# Transport and quantum lifetimes for distant barrier charge

## Statement

Uncorrelated point charges lie in a plane at distance $d$ from a two-dimensional electron gas with Fermi wave number $k_F$ and Thomas–Fermi screening wave number $q_{TF}$. At $T=0$, for $k_Fd\gg1$ and $q_{TF}d\gg1$,

$$\frac{\tau_t}{\tau_q}\simeq(2k_Fd)^2 .$$

Here $1/\tau_q$ is the total rate of scattering out of a plane-wave state at the Fermi level, and $1/\tau_t$ is the relaxation rate of its momentum. The sign $\simeq$ means that the quotient of the two sides tends to 1 when $k_Fd$ and $q_{TF}d$ both tend to infinity.

For donors 30 nm above an AlGaN/GaN channel with 5 × 10¹² cm$^{-2}$ electrons, the law gives 1130. Treating the donors as charge inside the channel gives 1.61, which is wrong.

## Premises and conventions

- The electrons fill one parabolic, isotropic subband with spin degeneracy 2 and one valley. Their sheet has zero thickness and lies at $z=0$. Counting states gives $n=k_F^2/(2\pi)$.
- The donors are singly charged, have areal density $N$ and random positions, and lie at $z=d$. Scattering is elastic and is treated in the Born approximation.
- One permittivity $\varepsilon=\kappa\varepsilon_0$ fills all space, including the region above the donor plane. The model takes $\kappa=$ 10.4, the compiled static value for GaN along $c$ at 300 K (Ioffe Institute).
- The effective mass is an assumed 0.2 free-electron masses. The donor density is an assumed 5 × 10¹² cm$^{-2}$; it cancels from the ratio.
- Screening is static and linear, in the random-phase approximation. At $T=0$ the two-dimensional Lindhard response is constant for $q\le2k_F$ and equals the density of states $m/(\pi\hbar^2)$. Hence
$$q_{TF}=\frac{me^2}{2\pi\varepsilon\hbar^2}.$$

Scattering through an angle $\theta$ on the Fermi circle transfers the wave number $q=2k_F\sin(\theta/2)$. Let $V(q)$ be the screened potential energy of one donor in the channel, and let $w(\theta)=|V(q)|^2/|V(0)|^2$.

The golden rule gives the rate $(2\pi/\hbar)(N/A)|V(q)|^2\delta(E_k-E_{k'})$ for each final state in a channel of area $A$. The factor $N/A$ comes from averaging over random positions: for $q\neq0$, the cross terms between different donors vanish. Summing over final states of the same spin gives

$$\frac1{\tau_q}=\frac{mN}{\pi\hbar^3}\int_0^\pi|V(q)|^2\,d\theta .$$

A collision removes the fraction $1-\cos\theta$ of the momentum along the initial direction, so $1/\tau_t$ has this factor in its integrand. Therefore

$$\frac{\tau_t}{\tau_q}=\frac{\int_0^\pi w\,d\theta}{\int_0^\pi(1-\cos\theta)\,w\,d\theta}=\frac1{\langle1-\cos\theta\rangle},$$

where the average is taken with weight $w$.

## Wrong attempt: donors treated as channel charge

**This attempt is wrong. It uses the scattering law of background charge in the channel.**

The donors are ionised, and the electron gas screens them. The attempt therefore writes the potential of a screened charge,

$$|V(q)|=\frac{e^2}{2\varepsilon\,(q+q_{TF})},\qquad w_{ch}(\theta)=\frac1{(1+q/q_{TF})^2}.$$

In the setting, $k_F=$ 0.560 nm$^{-1}$ and $q_{TF}=$ 0.727 nm$^{-1}$. Inserting $w_{ch}$ in the ratio of integrals gives

$$\left(\frac{\tau_t}{\tau_q}\right)_{ch}=\frac{\int_0^\pi(1+q/q_{TF})^{-2}\,d\theta}{\int_0^\pi(1-\cos\theta)(1+q/q_{TF})^{-2}\,d\theta},$$

whose value is 1.61. The attempt concludes that the momentum of an electron relaxes on nearly the same time scale as its plane-wave state decays.

## Symptom

The answer does not contain $d$. Moving the donors from 30 nm to twice that distance would leave it unchanged.

The scattering angles give a sharper contradiction. The wrong ratio requires $\langle1-\cos\theta\rangle=$ 0.620, which exceeds $1/2$. Let $P$ be the share of collisions with $\theta>\pi/3$. Below $\pi/3$, $1-\cos\theta$ is at most $1/2$; above it, it is at most 2. Thus

$$\langle1-\cos\theta\rangle\le\tfrac12(1-P)+2P,\qquad P\ge\tfrac23\left(\langle1-\cos\theta\rangle-\tfrac12\right).$$

The attempt therefore needs $P$ to be at least 0.0803.

A charge at distance $d$ produces a potential whose Fourier component in the channel carries the factor $e^{-qd}$, as the mended derivation shows. With this factor, $w$ decreases with angle, and at $\theta=\pi/3$, where $q=k_F$, it contains $e^{-2k_Fd}$. Replacing $w$ by its largest value on the interval from $\pi/3$ to $\pi$ gives

$$P\le\frac{2\pi}{3}\,\frac{w(\pi/3)}{\int_0^\pi w\,d\theta}.$$

In the setting this upper bound is 5.8 × 10⁻¹⁴. It lies below the share that the attempt needs, so distant donors cannot produce the attempted ratio.

## Faulty line

The faulty line is

$$|V(q)|=\frac{e^2}{2\varepsilon\,(q+q_{TF})}.$$

It describes a charge at $z=0$. For a donor at $z=d$ it must read

$$|V(q)|=\frac{e^2}{2\varepsilon}\,\frac{e^{-qd}}{q+q_{TF}} .$$

Screening by the channel changes the denominator. It does not replace the exponential that comes from the distance.

## Mended derivation

**Potential of a donor.** For $q>0$, the in-plane Fourier component $\phi_q(z)$ of the bare donor potential obeys

$$\left(\frac{d^2}{dz^2}-q^2\right)\phi_q=-\frac e\varepsilon\,\delta(z-d).$$

The solution that decays on both sides has the form $Ce^{-q|z-d|}$. Its slope jumps by $-2qC$ at $z=d$, so $C=e/(2\varepsilon q)$. At the channel, the bare potential energy of an electron is

$$V_0(q)=-\frac{e^2}{2\varepsilon q}e^{-qd}.$$

The inverse Fourier transform of this expression is $-e^2/(4\pi\varepsilon\sqrt{r^2+d^2})$, the Coulomb energy at lateral distance $r$.

The screened energy $V$ induces the electron density $-mV/(\pi\hbar^2)$ in the sheet. The energy produced by that density is added to $V_0$:

$$V=V_0-\frac{e^2}{2\varepsilon q}\frac{m}{\pi\hbar^2}V=V_0-\frac{q_{TF}}qV .$$

Solving for $V$ gives $V=V_0/(1+q_{TF}/q)$, whose magnitude is the corrected line. The limit $q\to0$ gives $|V(0)|=e^2/(2\varepsilon q_{TF})=\pi\hbar^2/m$. The weight is therefore

$$w(\theta)=\frac{e^{-2qd}}{(1+q/q_{TF})^2}.$$

**Scaled integrals.** Set $s=2k_Fd\,\theta$ and $y=2qd=4k_Fd\sin(\theta/2)$. Since $1-\cos\theta=2\sin^2(\theta/2)=y^2/(8k_F^2d^2)$, define

$$J_p=\int_0^{2\pi k_Fd}\frac{y^p e^{-y}}{[1+y/(2q_{TF}d)]^2}\,ds .$$

The two angular integrals are

$$\int_0^\pi w\,d\theta=\frac{J_0}{2k_Fd},\qquad \int_0^\pi(1-\cos\theta)w\,d\theta=\frac{J_2}{2k_Fd\;8k_F^2d^2}.$$

Their quotient is

$$\frac{\tau_t}{\tau_q}=8k_F^2d^2\,\frac{J_0}{J_2}.$$

**Limit.** At fixed $s$, $y\to s$ as $k_Fd\to\infty$, and the denominator in $J_p$ tends to 1 as $q_{TF}d\to\infty$. On $0\le\theta\le\pi$, the inequalities $\theta/\pi\le\sin(\theta/2)\le\theta/2$ give $2s/\pi\le y\le s$. The integrand is thus bounded by $s^pe^{-2s/\pi}$, which is integrable. Dominated convergence gives

$$J_0\to\int_0^\infty e^{-s}ds=1,\qquad J_2\to\int_0^\infty s^2e^{-s}ds=2 .$$

Hence $\tau_t/\tau_q\simeq4k_F^2d^2=(2k_Fd)^2$, as stated.

**Correction for finite screening.** Let $k_Fd\to\infty$ first and write $\eta=q_{TF}d$. Since $(1+s/2\eta)^{-2}=1-s/\eta+O(s^2/\eta^2)$, the integrals are $J_0=1-1/\eta+O(\eta^{-2})$ and $J_2=2-6/\eta+O(\eta^{-2})$. Consequently,

$$\frac{\tau_t}{\tau_q}\simeq(2k_Fd)^2\left[1+\frac2{q_{TF}d}+O\!\left(\frac1{(q_{TF}d)^2}\right)\right].$$

**Separate lifetimes.** Inserting $|V(0)|=\pi\hbar^2/m$ in the golden-rule rate gives

$$\frac1{\tau_q}=\frac{\pi\hbar N}{m}\int_0^\pi w\,d\theta=\frac{\pi\hbar N}{2mk_Fd}\,J_0 .$$

In the joint limit,

$$\tau_q\simeq\frac{2mk_Fd}{\pi\hbar N},\qquad \tau_t\simeq\frac{8m(k_Fd)^3}{\pi\hbar N}.$$

## Size of the error

The setting has $k_Fd=$ 16.8 and $q_{TF}d=$ 21.8. The limiting law gives $\tau_t/\tau_q=$ 1130. Numerical evaluation of the angular integrals, with the full weight $w$, gives 1230. The limiting law is therefore 8.1 percent below the full result of the model.

The plot below shows the ratio $\tau_t/\tau_q$ against the donor distance $d$, with the electron density fixed at 5 × 10¹² cm$^{-2}$, the effective mass at 0.2 free-electron masses and $\kappa=$ 10.4. The full result lies above the limiting law and approaches it as $d$ grows. The wrong channel-charge ratio stays at 1.61 for every distance.

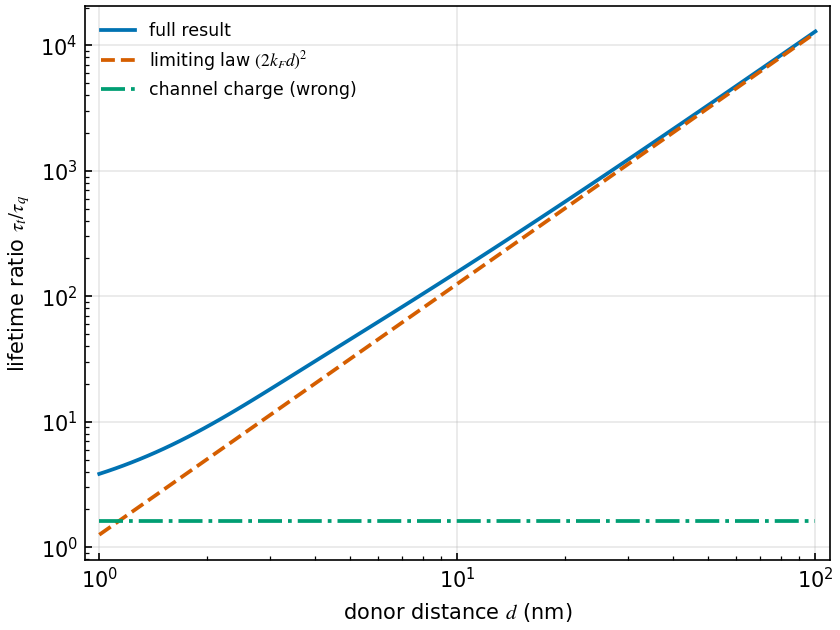

The table uses this full result. Both columns start from the same donor-limited quantum lifetime, $\tau_q=$ 0.386 ps, so their difference comes from the ratio alone. The mobility is $\mu=e\tau_t/m$ with donor scattering as the sole process.

| Quantity | Channel-charge ratio (wrong) | Distant-donor ratio |
|---|---:|---:|
| $\tau_t/\tau_q$ | 1.61 | 1230 |
| $\tau_t$ in ps | 0.623 | 475 |
| $\mu$ in cm$^2$/(V s) | 5480 | 4.18 × 10⁶ |

The slip makes the ratio too small by a factor of 763. With $\tau_q$ held at 0.386 ps, the transport lifetime and the donor-limited mobility are too small by the same factor. These values belong to the model with the assumed mass and donor density.